# Sidewall ion dose and the depth range of passivation breakdown

An etched gap has width $w$ between two parallel walls and extends without end along $y$. Its mouth lies at $z=0$, and depth $z$ increases towards the floor. The walls stand at $x=0$ and $x=w$. Singly charged ions cross a sheath of voltage $U$ and enter the mouth with flux $\Gamma_0$, counted per horizontal area and time. Their transverse temperature is $T_i$, with $kT_i\ll eU$. Define

$$\varepsilon=\sqrt{\frac{kT_i}{eU}} .$$

The ion flux $\Gamma_w$ per wall area at depth $z$ is then

$$J(z)\equiv\frac{\Gamma_w(z)}{\Gamma_0}=\frac{\varepsilon}{2\sqrt\pi}\left[1-\exp\left(-\frac{w^2}{\varepsilon^2z^2}\right)\right]
=\sqrt{\frac{kT_i}{4\pi eU}}\left[1-\exp\left(-\frac{eUw^2}{kT_iz^2}\right)\right].$$

The reference flux $\Gamma_0$ is that on an open horizontal floor. The floor of the gap itself receives less, as derived below.

Let each wall ion remove $Y$ units of passivant, and let passivant arrive at the rate $S$ per wall area, both independent of depth. A passivant layer is consumed in a finite time if and only if $Y\Gamma_0J(z)>S$. With

$$q=\frac{2\sqrt\pi\,S}{\varepsilon Y\Gamma_0},$$

this gives breakdown at no depth for $q\ge1$, and for $0<q<1$ breakdown in the range

$$0<z<z_b,\qquad z_b=\frac{w}{\varepsilon\sqrt{-\ln(1-q)}} .$$

If the gap has depth $h<z_b$, the whole wall fails.

## Common starting point

The sheath field points along $z$, so it leaves the transverse velocity $v_x$ unchanged. For ions of mass $M$, $v_x$ has a Maxwellian distribution with variance $kT_i/M$. The axial energy before the sheath is dropped against $eU$, which gives every ion the same axial speed $v_z=\sqrt{2eU/M}$.

The slope $s=v_x/v_z$ of a flight path therefore has variance $kT_i/(2eU)=\varepsilon^2/2$ and the normalised distribution

$$g(s)=\frac{1}{\varepsilon\sqrt\pi}\,e^{-s^2/\varepsilon^2}.$$

The mass has cancelled. Inside the gap, the ions fly straight and stay on the first wall they strike.

## Derivation 1: count the paths that reach one wall point

**Step 1: map a wall strip to the mouth.** Consider the wall at $x=0$ and ions moving towards it with slope magnitude $s>0$. An ion entering at $x_0$ strikes at depth $z=x_0/s$. Ions that land between $z$ and $z+dz$ thus come from a mouth strip of width $s\,dz$ at $x_0=sz$.

**Step 2: find the flux from one slope interval.** Per unit length along $y$, these ions arrive at the rate $\Gamma_0\,g(s)\,ds\,s\,dz$. Division by the wall width $dz$ gives the contribution $\Gamma_0\,s\,g(s)\,ds$ to the wall flux.

**Step 3: apply the shadow of the opposite edge.** The entry point must lie in the mouth, so $sz<w$. Hence

$$J(z)=\int_0^{w/z}s\,g(s)\,ds
=\frac{1}{\varepsilon\sqrt\pi}\left[-\frac{\varepsilon^2}{2}e^{-s^2/\varepsilon^2}\right]_0^{w/z}
=\frac{\varepsilon}{2\sqrt\pi}\left[1-e^{-w^2/(\varepsilon^2z^2)}\right].$$

**Step 4: compare rates.** Let $N$ be the amount of passivant per wall area, with $N_0>0$ at the start. While the layer covers the wall,

$$\frac{dN}{dt}=S-Y\Gamma_0J(z).$$

The right side is constant in time. The layer reaches $N=0$ in a finite time exactly when this rate is negative, that is, when $Y\Gamma_0J(z)>S$.

**Step 5: solve for depth.** Division by $Y\Gamma_0\varepsilon/(2\sqrt\pi)$ turns the condition into

$$1-e^{-w^2/(\varepsilon^2z^2)}>q .$$

The left side is below 1 at every $z>0$, so $q\ge1$ excludes breakdown. For $0<q<1$, rearrangement gives $w^2/(\varepsilon^2z^2)>-\ln(1-q)$, which is $z<z_b$.

## Derivation 2: spread the beam and balance its losses

**Step 1: find the beam profile.** Let $\Gamma_0\,p(x,z)$ be the downward flux inside the gap. A straight line from a point in the mouth to a point between the walls stays between the walls. The walls therefore do not alter $p$ at interior points. It is the uniform mouth profile spread by the Gaussian displacement $sz$:

$$p(x,z)=\frac12\left[\operatorname{erf}\left(\frac{x}{\varepsilon z}\right)+\operatorname{erf}\left(\frac{w-x}{\varepsilon z}\right)\right].$$

**Step 2: write its diffusion equation.** Differentiation gives

$$\frac{\partial p}{\partial z}=\frac{\varepsilon^2z}{2}\,\frac{\partial^2p}{\partial x^2}.$$

**Step 3: balance the ions.** In steady flow, the ions lost from the beam between $z$ and $z+dz$ land on the two walls. By mirror symmetry, each wall receives half of them:

$$2J(z)=-\frac{d}{dz}\int_0^w p\,dx
=-\frac{\varepsilon^2z}{2}\left[\frac{\partial p}{\partial x}\right]_{x=0}^{x=w}
=\varepsilon^2z\left.\frac{\partial p}{\partial x}\right|_{x=0}.$$

The last step uses the opposite slopes of $p$ at the two walls.

**Step 4: insert the slope at the wall.** The profile gives

$$\left.\frac{\partial p}{\partial x}\right|_{x=0}=\frac{1}{\varepsilon z\sqrt\pi}\left[1-e^{-w^2/(\varepsilon^2z^2)}\right].$$

Multiplication by $\varepsilon^2z/2$ yields the stated $J(z)$.

**Step 5: compare doses.** By time $t$, the wall has received the ion dose $\Phi=\Gamma_0J(z)t$. These ions can remove $Y\Phi$, while $N_0+St$ has been available. The layer is exhausted by time $t$ if $Y\Phi\ge N_0+St$, or

$$Y\Gamma_0J(z)\ge S+\frac{N_0}{t}.$$

This is the earlier inequality with $q$ replaced by

$$q_t=\frac{2\sqrt\pi}{\varepsilon Y\Gamma_0}\left(S+\frac{N_0}{t}\right).$$

For $q_t<1$, the exhausted range reaches down to

$$z_t=\frac{w}{\varepsilon\sqrt{-\ln(1-q_t)}} .$$

As $t$ grows, $q_t$ falls towards $q$. For $0<q<1$, $z_t$ therefore rises towards $z_b$, and every depth above $z_b$ fails at a finite time. For $q\ge1$, $q_t$ exceeds 1 at every finite time and no depth fails.

## What the floor receives

The integral of $p$ also gives the mean floor flux $\Gamma_0T(h)$ in a gap of depth $h$. With $b=w/(\varepsilon h)$,

$$T(h)=\frac1w\int_0^w p(x,h)\,dx=\operatorname{erf}(b)-\frac{1-e^{-b^2}}{b\sqrt\pi}.$$

The ratio of wall flux to the mean flux on the actual floor is therefore $J(z)/T(h)$.

## Worked example: HBr⁺ in a polysilicon gate gap

Take HBr⁺ ions of mass 80.9 amu and a sheath voltage of 100 V. The gap between two polysilicon gate lines is 20 nm wide and has a fixed depth of 200 nm. The model uses these assumed parameters:

- transverse ion temperature $kT_i$ = 0.5 eV
- mouth flux $\Gamma_0$ = 10¹⁶ cm⁻² s⁻¹
- removal yield $Y$ = 0.5 passivant units per ion
- passivant supply $S$ = 9 × 10¹³ cm⁻² s⁻¹
- initial layer $N_0$ = 2 × 10¹⁴ cm⁻²

The axial speed is 15.4 km/s, and $\varepsilon$ = 0.0707. Near the mouth, $J$ tends to 0.0199. The mean floor flux is 0.610 of the mouth flux, because the walls intercept the rest.

| Depth (nm) | $J(z)$ | $J(z)/T(h)$ | $Y\Gamma_0J-S$ (cm⁻² s⁻¹) |
|---|---|---|---|
| 100 | 0.0199 | 0.0327 | 9.70 × 10¹² |
| 150 | 0.0194 | 0.0318 | 6.89 × 10¹² |
| 200 | 0.0172 | 0.0283 | −3.76 × 10¹² |

The last column changes sign between the second and third rows. With $q$ = 0.902, the formula places the change at $z_b$ = 185 nm. The upper wall loses its passivant, and the wall below $z_b$ keeps it.

The plot below shows the relative ion flux $J(z)$ along this wall for $w$ = 20 nm, $U$ = 100 V and $kT_i$ = 0.5 eV, together with the breakdown threshold $S/(Y\Gamma_0)$ = 0.0180. The flux is nearly constant over the upper half of the wall, then falls and crosses the threshold at $z_b$.

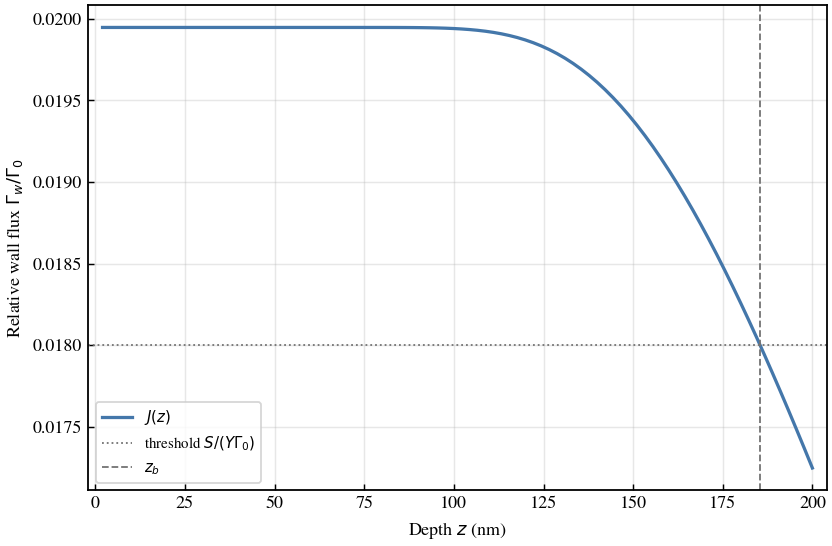

After 60 s, the ion dose near the mouth is 1.20 × 10¹⁶ cm⁻², and the exhausted range reaches 171 nm.

## Using the result

**Supply sets three regimes.** Breakdown ends partway down this wall for supplies between 8.62 × 10¹³ and 9.97 × 10¹³ cm⁻² s⁻¹. Below that window the whole wall fails, and above it none does.

**Width sets the reach.** The parameter $q$ does not contain $w$, whereas $z_b$ is proportional to $w$. For $0<q<1$ and fixed $\varepsilon$, $Y$, $\Gamma_0$ and $S$, narrowing the gap reduces $z_b$ but does not prevent failure at the mouth.

**Voltage acts in opposite directions in the two limits of $\varepsilon z/w$.** For $z\ll w/\varepsilon$, $J$ tends to $\varepsilon/(2\sqrt\pi)$, which falls as $U^{-1/2}$. For $z\gg w/\varepsilon$, expansion of the exponential gives $J\approx w^2/(2\sqrt\pi\,\varepsilon z^2)$, which rises as $U^{1/2}$.

Setting $q=1$ gives the voltage at which breakdown disappears, with $Y$, $\Gamma_0$, $S$ and $T_i$ held fixed:

$$U_*=\frac{kT_i}{4\pi e}\left(\frac{Y\Gamma_0}{S}\right)^2 .$$

In the model gap, $U_*$ = 123 V.

## What each route assumes

**Both routes** assume:

- a mouth flux that is uniform in $x$ and constant in time
- a Maxwellian $v_x$ and one common axial speed
- straight flight without collisions or fields in the gap
- ions that remain where they first strike
- constant $Y$ and $S$, with ions as the sole means of passivant removal

**Derivation 1** treats one wall by itself. With $s$ counted positive towards that wall, its integral $\int_0^{w/z}s\,g(s)\,ds$ holds for any slope distribution $g$, and the Gaussian form enters when the integral is evaluated. The argument needs no equality between the fluxes on the two walls.

**Derivation 2** uses the Gaussian form from the start, since the diffusion equation rests on it. It also requires mirror symmetry to divide the beam loss equally between the walls. In return, the same profile supplies the floor flux.